\section{Model and conventions}

Two thick crystals, $a$ in $y>0$ and $b$ in $y<0$, meet at the plane $y=0$. Along $x$ their stress-free atomic spacings are $s_a>s_b$. Nothing varies along $z$, so the misfit dislocations form one array of parallel lines. This page derives the energy per unit interface area in the relaxed state, measured from a perfectly matched interface between unstrained crystals.

The period $p$ is the length over which crystal $b$ has one more atomic row than crystal $a$, and $c$ is the harmonic mean spacing:
\begin{equation}
\frac1p=\frac1{s_b}-\frac1{s_a},\qquad
\frac1c=\frac12\left(\frac1{s_a}+\frac1{s_b}\right).
\end{equation}
We write $q=2\pi/p$ and $\theta=qx$. Angle brackets denote an average over one period. The premises are:

\begin{enumerate}
\item Each crystal is an isotropic, linearly elastic half-space in plane strain, with shear modulus $\mu_i$ and Poisson ratio $\nu_i$, $i=a,b$. Its stress vanishes far from the interface, so it has no mean strain.
\item The tangential surface displacements are $u_a(x)$ and $u_b(x)$, and $\Delta=u_a-u_b$. The local registry is described by the phase
\begin{equation}
\phi(x)=qx+\frac{2\pi}{c}\Delta(x).
\end{equation}
The first term is the phase difference of the two undistorted lattices. In the displacement term both spacings have been replaced by $c$. Perfect registry is $\phi=0$ modulo $2\pi$.
\item The interface has the areal energy
\begin{equation}
\gamma(\phi)=W_0(1-\cos\phi),\qquad W_0=\frac{\mu c}{4\pi^2},
\end{equation}
and $x$ is treated as continuous.
\end{enumerate}

Differentiating $\gamma$ with respect to $\Delta$ gives the shear law
\begin{equation}
\tau=\frac{d\gamma}{d\Delta}=\frac{2\pi}{c}W_0\sin\phi=\frac{\mu}{2\pi}\sin\phi .
\end{equation}
Near registry its slope is $d\tau/d\Delta=\mu/c$, which defines the interface modulus $\mu$. The tangential force per area is $-\tau$ on crystal $a$ and $+\tau$ on crystal $b$. Because $\gamma$ does not depend on the normal opening, the normal traction is zero and the normal surface displacements are free.

\section{Response of one half-space}

Let a tangential traction $T\sin kx$, with $k>0$, act on the surface of a half-space $y>0$ with moduli $\mu_i,\nu_i$. Take the Airy function
\begin{equation}
\chi=-\frac{T}{k}\,y\,e^{-ky}\cos kx,
\end{equation}
with $\sigma_{xx}=\partial_y^2\chi$, $\sigma_{yy}=\partial_x^2\chi$ and $\sigma_{xy}=-\partial_x\partial_y\chi$. This function is biharmonic, so the stresses satisfy equilibrium and compatibility, and they decay with depth. At $y=0$,
\begin{equation}
\sigma_{yy}=0,\qquad \sigma_{xy}=-T\sin kx,\qquad \sigma_{xx}=2T\cos kx .
\end{equation}
The outward normal points along $-y$, so the applied tangential traction is $-\sigma_{xy}=T\sin kx$, as required. Hooke's law in plane strain gives the surface strain
\begin{equation}
\frac{du}{dx}=\frac{(1-\nu_i)\sigma_{xx}-\nu_i\sigma_{yy}}{2\mu_i}
=\frac{(1-\nu_i)T}{\mu_i}\cos kx .
\end{equation}
Integrating, with the rigid translation set to zero,
\begin{equation}
u=\frac{1-\nu_i}{\mu_i k}\,T\sin kx .
\end{equation}
Reflection in $y=0$ leaves tangential tractions and displacements unchanged, so the same formula holds for the lower half-space.

\section{Equilibrium condition}

Choose the origin at a point of registry and look for a solution with $\phi$ odd in $x$. Then
\begin{equation}
\sin\phi=\sum_{n\ge1}s_n\sin n\theta ,
\end{equation}
and the traction has no mean value. Apply the half-space response to each harmonic, with wavenumber $k=nq$ and tractions $-\tau$ and $+\tau$. The two displacements have opposite signs, so their compliances add:
\begin{equation}
\Delta=-\frac1{Lq}\,\frac{\mu}{2\pi}\sum_{n\ge1}\frac{s_n}{n}\sin n\theta,
\qquad
\frac1L=\frac{1-\nu_a}{\mu_a}+\frac{1-\nu_b}{\mu_b}.
\end{equation}
Multiply by $2\pi/c$ and define
\begin{equation}
B=\frac{qcL}{\mu}=\frac{2\pi cL}{p\mu}.
\end{equation}
The equilibrium condition becomes
\begin{equation}
\phi-\theta=-\frac1B\sum_{n\ge1}\frac{s_n}{n}\sin n\theta .
\end{equation}
It is nonlinear, since the $s_n$ are the Fourier coefficients of $\sin\phi$.

\section{Solution for the phase}

The phase must advance by $2\pi$ in one period. With $z=e^{i\theta}$, try
\begin{equation}
e^{i\phi}=\frac{z+r}{1+rz},\qquad -1<r<1 .
\end{equation}
For $|z|=1$ the right-hand side has modulus one, because $|z+r|=|1+rz|$ for real $r$. Hence $\phi$ is real. The two sides of the equilibrium condition now follow from two expansions.

First, $z+r=z(1+r/z)$, and $1+r/z$ is the complex conjugate of $1+rz$. Therefore
\begin{equation}
\phi-\theta=-2\arg(1+rz)=2\sum_{n\ge1}\frac{(-r)^n}{n}\sin n\theta ,
\end{equation}
where the last step takes the imaginary part of the series of $\ln(1+rz)$. The right-hand side is periodic, so $\phi$ does advance by $2\pi$.

Second, the geometric series gives
\begin{equation}
e^{i\phi}=r+(1-r^2)\sum_{n\ge1}(-r)^{n-1}z^n .
\end{equation}
Its imaginary part supplies $s_n=(1-r^2)(-r)^{n-1}$, and its mean value gives $\langle\cos\phi\rangle=r$.

Insert both into the equilibrium condition. For $r\neq0$ every harmonic has the common factor $(-r)^n/n$, so all of them reduce to one equation:
\begin{equation}
2=\frac{1-r^2}{Br}\quad\Longleftrightarrow\quad r^2+2Br-1=0 .
\end{equation}
The value $r=0$ fails, since it leaves $s_1=1$ against a vanishing left-hand side. The roots are $-B\pm\sqrt{1+B^2}$. The lower one is below $-1$, which leaves
\begin{equation}
r=R-B,\qquad R=\sqrt{1+B^2}.
\end{equation}

The dislocation core sits at $\theta=\pi$, where $\phi=\pi$. Define its width $w$ as the distance between the points $\phi=\pi/2$ and $\phi=3\pi/2$. There $\cos\phi=0$. The real part of $e^{i\phi}$ is
\begin{equation}
\cos\phi=\frac{(1+r^2)\cos\theta+2r}{1+r^2+2r\cos\theta},
\end{equation}
so these points are $\theta=\pi\mp\delta$ with $\cos\delta=2r/(1+r^2)$. This gives $\tan\delta=(1-r^2)/(2r)=B$, and hence
\begin{equation}
w=\frac{2\delta}{q}=\frac{p}{\pi}\arctan B .
\end{equation}

\section{The two parts of the energy}

\textbf{Interface part.} Averaging $\gamma$ over one period gives
\begin{equation}
E_{\mathrm{int}}=W_0\langle1-\cos\phi\rangle=W_0(1-r)=W_0(1+B-R).
\end{equation}

\textbf{Elastic part.} By Clapeyron's theorem for linear elasticity, the stored energy is half the product of surface traction and surface displacement. The side faces of one period cancel by periodicity, and the stress decays at depth. Summing over both crystals,
\begin{equation}
E_{\mathrm{el}}=\tfrac12\langle-\tau u_a+\tau u_b\rangle
=-\tfrac12\langle\tau\Delta\rangle
=-\frac{W_0}{2}\langle\sin\phi\,(\phi-\theta)\rangle .
\end{equation}
Use the two sine series and $\langle\sin n\theta\sin m\theta\rangle=\delta_{nm}/2$:
\begin{equation}
E_{\mathrm{el}}=\frac{W_0}{2}\,\frac{1-r^2}{r}\sum_{n\ge1}\frac{r^{2n}}{n}
=-\frac{W_0}{2}\,\frac{1-r^2}{r}\ln(1-r^2).
\end{equation}
The equation for $r$ gives $1-r^2=2Br=2BR-2B^2$, so
\begin{equation}
E_{\mathrm{el}}=-W_0B\ln(2BR-2B^2).
\end{equation}

\textbf{Sum.} The areal energy of the misfit interface is
\begin{equation}
E=\frac{\mu c}{4\pi^2}\left[1+B-R-B\ln\!\left(2BR-2B^2\right)\right].
\end{equation}

\section{Check by minimisation}

The same result follows without balancing forces at the interface. Keep the trial phase, but let $r$ be any number with $0\le r<1$. The amplitude of harmonic $n$ of $\Delta$ is then $\Delta_n=(c/\pi)(-r)^n/n$. Holding this gap open with equal and opposite tractions requires amplitudes of magnitude $Lnq|\Delta_n|$. The elastic energy is therefore
\begin{equation}
\frac14\sum_{n\ge1}Lnq\,\Delta_n^2
=\frac{Lqc^2}{4\pi^2}\sum_{n\ge1}\frac{r^{2n}}{n}
=-W_0B\ln(1-r^2),
\end{equation}
and the total energy of the trial state is
\begin{equation}
\mathcal E(r)=W_0\left[1-r-B\ln(1-r^2)\right].
\end{equation}
Setting $d\mathcal E/dr=0$ gives $2Br=1-r^2$, the equation found above. The second derivative is $2W_0B(1+r^2)/(1-r^2)^2>0$, so the solution is the minimum within this family. At $r=0$ both crystals are undistorted and $\mathcal E=W_0$. The slope there is $-W_0$, so relaxation lowers the energy below $W_0$.

\section{Dependence on the dislocation period}

At the minimum $d\mathcal E/dr=0$. When $B$ changes at fixed $W_0$, the change in $r$ therefore contributes nothing to first order, and
\begin{equation}
\frac{dE}{dB}=-W_0\ln(1-r^2)>0 .
\end{equation}
At fixed $c$, $\mu$ and $L$, a shorter period means a larger $B$ and a higher areal energy. The two limits are as follows.

\begin{itemize}
\item \textbf{Short period, $B\to\infty$.} Here $r=1/(R+B)\to1/(2B)$. The logarithmic term tends to $Br^2\to0$, and $E\to W_0$, the value for undistorted crystals.
\item \textbf{Long period, $B\to0$.} Here $R\to1$ and $r\to1$, so the leading terms are $E\simeq W_0B(1-\ln2B)$. Multiplication by $p$ gives the energy per unit length of dislocation,
\begin{equation}
Ep\simeq\frac{c^2L}{2\pi}\left[1+\ln\frac{p\mu}{4\pi cL}\right].
\end{equation}
It grows with the logarithm of the spacing between dislocations.
\end{itemize}

\section{Illustration: thick relaxed Ge on Si}

Take Ge as crystal $a$ and Si as crystal $b$, with misfit along one in-plane direction. The compiled elastic constants are listed below.

\begin{center}
\begin{tabular}{lcccl}
 & $C_{11}$ (GPa) & $C_{12}$ (GPa) & $C_{44}$ (GPa) & source\\
Ge & 129 & 48 & 67 & R{\aa}sander 2015\\
Si & 165.64 & 63.94 & 79.51 & Oses 2018
\end{tabular}
\end{center}

The derivation needs isotropic crystals. The model therefore replaces each cubic crystal by an isotropic solid with the Voigt averages
\begin{equation}
\mu_i=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad
K_i=\frac{C_{11}+2C_{12}}3,\qquad
\nu_i=\frac{3K_i-2\mu_i}{2(3K_i+\mu_i)} .
\end{equation}
For Ge this gives $\mu_a=$ 56.4 GPa and $\nu_a=$ 0.199. For Si it gives $\mu_b=$ 68.0 GPa and $\nu_b=$ 0.218. The combined stiffness is $L=$ 38.9 GPa.

Three further parameters are assumed: the spacings $s_a=$ 0.400 nm and $s_b=$ 0.384 nm, and the interface modulus $\mu=$ 60 GPa. The results below therefore belong to this model pair. The calculation proceeds in four steps.

\begin{enumerate}
\item The spacings give $p=$ 9.60 nm and $c=$ 0.392 nm.
\item The dimensionless parameters are $B=$ 0.166, $R=$ 1.01 and $r=$ 0.847. The core width is $w=$ 0.504 nm.
\item The energy scale is $W_0=$ 0.596 J/m$^2$. The interface part is $E_{\mathrm{int}}=$ 0.0909 J/m$^2$ and the elastic part is $E_{\mathrm{el}}=$ 0.125 J/m$^2$, so the elastic part is the larger one.
\item The sum is
\begin{equation}
E=\text{0.216}\ \mathrm{J/m^2}.
\end{equation}
\end{enumerate}

This is 0.363 of the value $W_0$ for undistorted crystals. Per unit length of dislocation the energy is $Ep=$ 13.0 eV/nm.

$B$ is the varied parameter in the plot of $E$, $E_{\mathrm{int}}$ and $E_{\mathrm{el}}$, each divided by $W_0$; these ratios depend on no other parameter. The elastic part is the larger one at small $B$, as for the Ge/Si model pair at $B=$ 0.166, but it passes through a maximum and falls below the interface part. The total rises throughout and approaches the value for undistorted crystals.

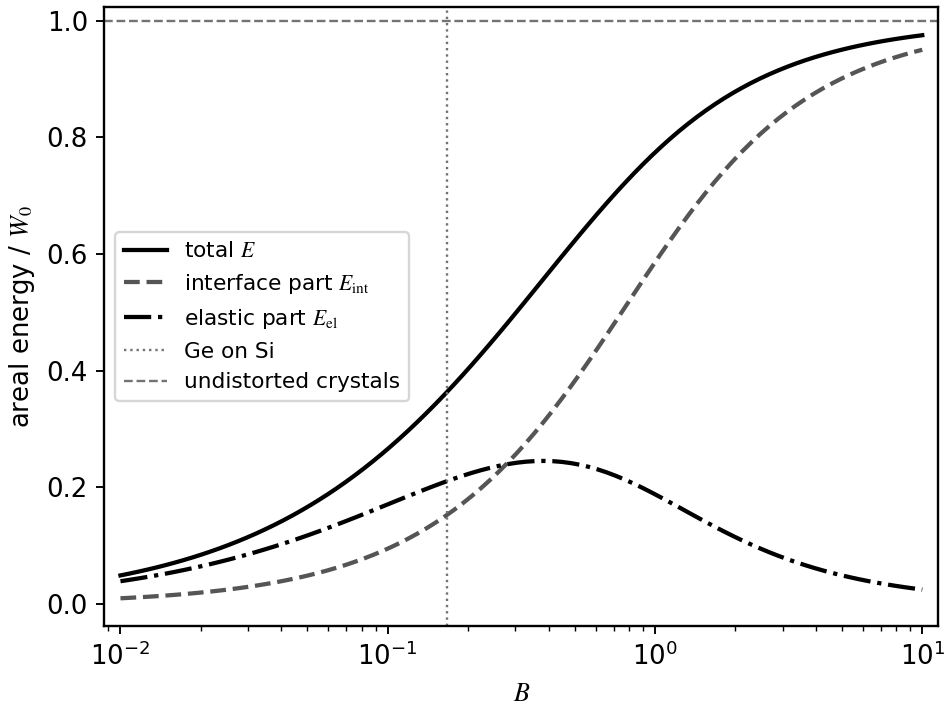

